COLLAPSE TIME OF AN ION PLASMA TRACK IN A DRIFT REGION

1. Statement

A heavy ion leaves a straight column of electron-hole pairs in a drift region of donor density N. Let K be the number of pairs per unit path length, and let the initial pair density at distance r from the axis be

p(r, 0) = K/(π r₀²) · exp(−r²/r₀²).

In this convention r₀ is the radius at which the density is 1/e of its axial value. The track is said to stop screening the drift region when its axial pair density has fallen to N. If K > π r₀² N, this happens at

t_c = (K/N − π r₀²) / (4π Dₐ),  with K = ρL/w.  (1)

Here Dₐ is the ambipolar diffusivity, ρ the mass density of the semiconductor, L the linear energy transfer (LET) divided by mass density, and w the mean energy spent per pair. L has the dimension energy × area / mass.

The premises are:
• K does not vary along the track.
• Recombination and axial extraction are left out.
• The plasma stays quasi-neutral and spreads radially with constant Dₐ.
• The deposited energy divided by w gives the number of pairs.

2. Setting

A krypton ion crosses a β-Ga₂O₃ Schottky diode along the surface normal, which is the a* direction. The donor density is N = 2 × 10¹⁶ cm⁻³ and the total band bending is V = 600 V. The model uses these assumed parameters:

L = 30 MeV cm²/mg (assumed)
ρ = 6 g/cm³ (assumed)
w = 15 eV (assumed)
r₀ = 50 nm (assumed)
Dₐ = 0.1 cm²/s (assumed)

The static dielectric constant along a* is εᵣ = 10.2 at room temperature, from RF capacitance (compiled value, Gopalan 2020). The planar depletion approximation gives a field that falls linearly from the contact to zero at depth d. Its integral is V = qNd²/(2εᵣε₀), where q is the elementary charge, so

d = √(2εᵣε₀V/(qN)) = 5.82 µm.

This is the depleted thickness before the strike. It serves below to count energy and pairs. The collapse time itself does not contain d.

With these inputs, equation (1) gives K = 1.20 × 10¹⁰ cm⁻¹ and t_c = 477 ns. These are results of the model, since they rest on the assumed parameters.

3. An attempt that is WRONG

The following calculation is wrong and ends in a wrong collapse time. Its quantities carry the mark ×.

Wrong step 1. The LET is the energy the ion loses, and w is the energy per pair. Their quotient is therefore taken as the number of pairs per length. With the LET written in eV cm²/g, the quotient has the numerical value 2.00 × 10⁹, and this is entered as

K× = L/w = 2.00 × 10⁹ cm⁻¹.

Wrong step 2. Division by the donor density gives

K×/N = 1.00 × 10⁻⁷ cm².

Wrong step 3. The initial area π r₀² = 7.85 × 10⁻¹¹ cm² is subtracted, and the difference is divided by 4πDₐ:

t× = 79.5 ns.

This is the wrong answer. Steps 2 and 3 use the correct diffusion formula, but they inherit a wrong line density.

4. The symptom

Change of mass unit. A number of pairs per centimetre cannot depend on whether mass is expressed in grams or milligrams. Repeat the wrong attempt with the LET in eV cm²/mg. The quotient L/w now has the numerical value 2.00 × 10⁶, and the same reading gives a line density of 2.00 × 10⁶ cm⁻¹. The collapse time becomes 0.0171 ns instead of 79.5 ns. One track has received two lifetimes, so at least one step is not a relation between physical quantities.

Dimensions. The quotient L/w has the dimension area/mass. Dividing it by N gives length⁵/mass, from which the area π r₀² cannot be subtracted. The attempt hid this conflict by changing the unit cm²/g into cm⁻¹ without a conversion.

Energy account. A layer of thickness d has mass ρd per unit area. By the definition of L, an ion crossing it at constant L deposits

ΔE = Lρd = 105 MeV.

The wrong line density supplies K×d pairs, whose creation takes K×dw = 17.4 MeV. The remaining 87.2 MeV has no pairs assigned to it, although the premises convert all the deposited energy into pairs at w each.

5. The faulty line

The faulty line is K× = L/w in wrong step 1. It omits the mass density. L is an energy loss per areal mass, not per length. The factor that converts areal mass into length is ρ.

Entering the number found in cm²/g as a number in cm⁻¹ amounts to multiplying L/w by a density ρ₁ = 1 g/cm³. With milligrams the same act inserts 1 mg/cm³. The wrong attempt thus replaces the density of the semiconductor by the unit of density in use.

6. Mended derivation

Line density

Over a path element dz the ion crosses an areal mass ρ dz. It loses the energy

dE = Lρ dz.

Each pair takes the mean energy w, so the number of pairs created is dE/w. Division by dz gives

K = ρL/w.  (2)

The units confirm the step: (mg/cm³) · (eV cm²/mg) / eV = cm⁻¹. In the setting, ρ = 6000 mg/cm³. The energy loss per length is ρL = 18 MeV/µm, and equation (2) gives K = 1.20 × 10¹⁰ cm⁻¹. Over the depleted thickness this makes Kd = 6.98 × 10⁶ pairs.

Ambipolar diffusion

Let p be the hole density, equal to the density of excess pairs, and let n be the electron density. With fully ionised donors, quasi-neutrality reads n = p + N. Let E be the radial field, and let a prime denote d/dr. The radial particle fluxes are

Fₙ = −Dₙp′ − μₙ(p + N)E,
Fₚ = −Dₚp′ + μₚpE.

Since n − p = N is constant in time, the difference of the two continuity equations says that r(Fₙ − Fₚ) does not depend on r. It vanishes on the axis, hence Fₙ = Fₚ everywhere. For nondegenerate carriers at a common temperature T, the Einstein relation μ = qD/(k_B T) holds for both. Solving Fₙ = Fₚ for the field gives

qE/(k_B T) = (Dₚ − Dₙ)p′ / [Dₙ(p + N) + Dₚp].

Inserting this into either flux yields F = −D(p)p′ with

D(p) = DₙDₚ(2p + N) / [Dₙ(p + N) + Dₚp].  (3)

For p/N → ∞ this tends to

Dₐ = 2DₙDₚ/(Dₙ + Dₚ).

The derivative of (3) with respect to p has the sign of Dₙ − Dₚ. For Dₙ ≥ Dₚ, therefore, D(p) does not decrease as p grows, and it lies between Dₚ at p = 0 and Dₐ. Because Dₐ/Dₚ = 2Dₙ/(Dₙ + Dₚ) is less than 2, D(p) stays between Dₐ/2 and Dₐ.

Equation (1) replaces D(p) by the constant Dₐ. This is a premise of the model, including at the end of the collapse, where p is comparable with N. With it, and without recombination or axial transport, the continuity equation becomes

∂p/∂t = Dₐ(∂²p/∂r² + (1/r)∂p/∂r).  (4)

Spreading of the Gaussian

Try a Gaussian whose squared radius s depends on time:

p(r, t) = K/(πs) · exp(−r²/s).

Its integral over the cross-section, ∫₀^∞ 2πr p dr, equals K for every s > 0, so the number of pairs per length is conserved. The two sides of (4) are

∂p/∂t = p(r²/s² − 1/s) · ds/dt,
Dₐ(∂²p/∂r² + (1/r)∂p/∂r) = 4Dₐp(r²/s² − 1/s).

They agree for all r when ds/dt = 4Dₐ. With s(0) = r₀² this gives

s = r₀² + 4Dₐt.

The Gaussian satisfies the initial condition as well as (4). It is therefore the solution, by the uniqueness of bounded solutions of the diffusion equation.

Collapse

On the axis,

p(0, t) = K / [π(r₀² + 4Dₐt)].

This decreases with time. Setting it equal to N gives π(r₀² + 4Dₐt_c) = K/N, and solving for t_c gives (1). The condition K > π r₀² N states that the axial density starts above N.

In the setting:

K/N = 6.00 × 10⁻⁷ cm²
π r₀² = 7.85 × 10⁻¹¹ cm²
t_c = 477 ns

The subtracted area is 0.0131 percent of K/N. At collapse the Gaussian radius is √s = √(K/(πN)) = 4.37 µm. This radius does not depend on r₀ or Dₐ.

7. Size of the error

Let f = ρ/ρ₁, which is 6 in the setting. The line density found without the mass density is too small by this factor: K/K× = f. For the collapse time, put X = K×/N and A = π r₀². Then

t_c/t× = (fX − A)/(X − A) = f + A(f − 1)/(X − A).  (5)

For f > 1 and X > A the last term is positive, so the collapse time is too short by a factor larger than f. The comparison is:

Line density: wrong 2.00 × 10⁹ cm⁻¹; mended 1.20 × 10¹⁰ cm⁻¹.
Collapse time: wrong 79.5 ns; mended 477 ns.
Ratio of collapse times, mended to wrong: 6.0039.

The absolute error is

t_c − t× = (ρ − ρ₁)L/(4πDₐwN) = 398 ns.

The initial radius cancels from this difference. A better value of r₀ therefore leaves the absolute error unchanged.

The wrong collapse time is 83.3 percent below the mended one. With the LET entered per milligram, the same slip makes the collapse time too short by a factor of 2.80 × 10⁴.

8. Consequences for the screened column

Before collapse, the pair density exceeds N inside a radius b. Setting p(b, t) = N gives

b² = s ln[K/(πNs)].

Define y = πNs/K, which grows linearly in time and reaches 1 at t_c. The screened cross-section is then

πb² = −(K/N) y ln y.

Its derivative with respect to y is −(K/N)(ln y + 1), which changes from positive to negative at y = 1/e. If π r₀²N/K < 1/e, the screened column therefore first widens and then shrinks. Its largest cross-section is K/(eN), with e Euler's number, reached at

t_m = [K/(eN) − π r₀²]/(4πDₐ).

The condition is met in the setting. The largest screened radius is √(K/(πeN)) = 2.65 µm, at t_m = 176 ns.

The fraction of all pairs that lies inside b is

1 − exp(−b²/s) = 1 − y.

It falls linearly in time and vanishes at t_c. At the moment of largest cross-section it is 1 − 1/e.

The slip enters here too. In the setting its line density also meets the condition for a maximum, so the largest cross-section comes out too small by exactly f, because it is proportional to K and does not contain r₀.

The plot below shows the screened cross-section πb² against time for the mended and the wrong line density, with N = 2 × 10¹⁶ cm⁻³, r₀ = 50 nm, Dₐ = 0.1 cm²/s and the LET and w of the setting; after collapse it is drawn as zero. Both columns first widen and then shrink, but the wrong one stays much smaller and vanishes at 79.5 ns instead of 477 ns.

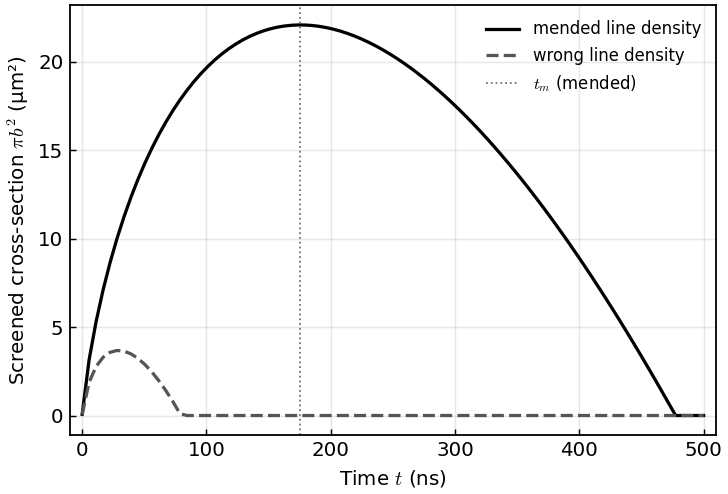

9. Inverse problem

Problem. A collapse time of 200 ns is prescribed for the same model diode. Which LET produces it, and what does the slip make of the answer?

Solution. Solving (1) for L gives

L = (wN/ρ)(4πDₐt_c + π r₀²).

The result is L = 12.6 MeV cm²/mg. If ρ is replaced by ρ₁, the same formula returns 75.4 MeV cm²/mg, too large by the factor f. In the forward calculation the slip shortens the collapse time. In the inverse calculation it raises the inferred LET.

Setting t_c = 0 gives the LET at which the initial axial density equals N:

L₀ = π r₀²Nw/ρ = 0.00393 MeV cm²/mg.

For L ≤ L₀ the axial density does not start above N, and there is no positive collapse time. Omitting the mass density by way of ρ₁ raises this threshold by the factor f as well.